# Linear birefringence limits the optical rotation of an oriented sample

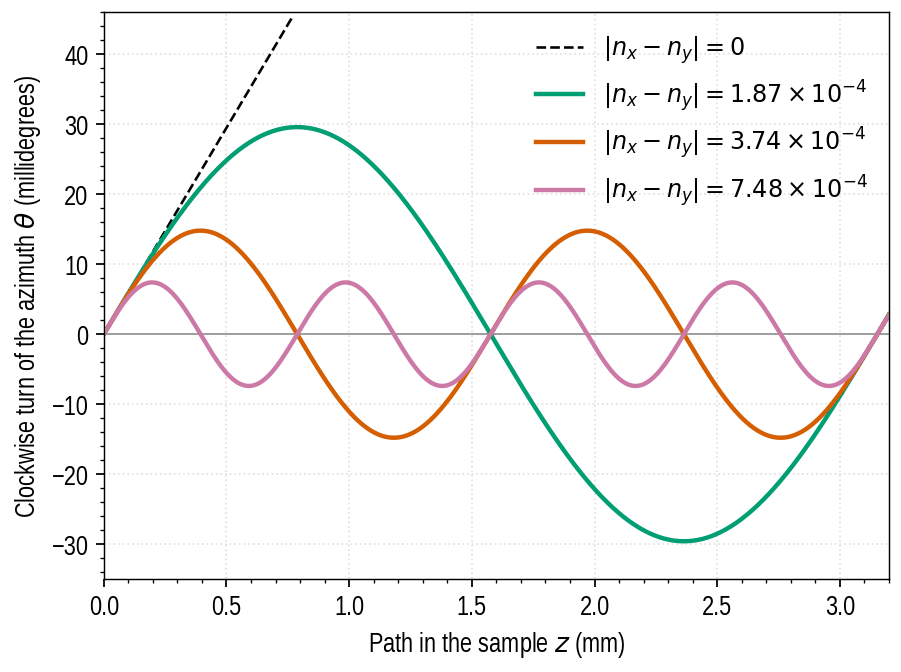

**Figure 1.** Clockwise turn of the polarization azimuth, seen facing the source, against path at 589.3 nm. Light enters polarized along $x$, a principal axis of the transverse refractive index. All curves share the circular birefringence $|n_L-n_R|=1.930\times10^{-7}$, calculated by time-dependent Hartree–Fock for 1 mol/L of independent hydrogen peroxide molecules with their O–O bonds along the beam. The pink curve uses the linear birefringence calculated for molecules held in one orientation; the teal and orange curves use a quarter and a half of it. The dashed line applies when the molecules are distributed uniformly about the beam. Propagation is treated to first order in number density.

All curves in Fig. 1 leave the origin with the same slope, which is set by the circular birefringence alone. From teal to orange to pink, each doubling of $|n_x-n_y|$ halves both the height of the first maximum and its distance from the entrance face. Optical activity feeds light into the $y$ component all along the path, but linear birefringence shifts the phase of successive contributions, and they cancel over one beat length $L$. For $|n_x-n_y|\gg|n_L-n_R|$,

$$L=\frac{\lambda}{|n_x-n_y|},\qquad \theta_{\max}\simeq\frac{|n_L-n_R|}{2|n_x-n_y|},$$

where $\lambda$ is the vacuum wavelength and $\theta_{\max}$ is in radians.

A new case therefore needs no new propagation. For $|n_x-n_y|=1.00\times10^{-4}$ and the same circular birefringence, the teal curve is stretched by 1.87 along both axes. Applied to its first maximum, this factor predicts a peak of about 55 millidegrees near 1.5 mm. A thicker sample gains nothing: over 100 mm the azimuth still swings between these limits, whereas the dashed line, extended to that path, reaches 5.9°.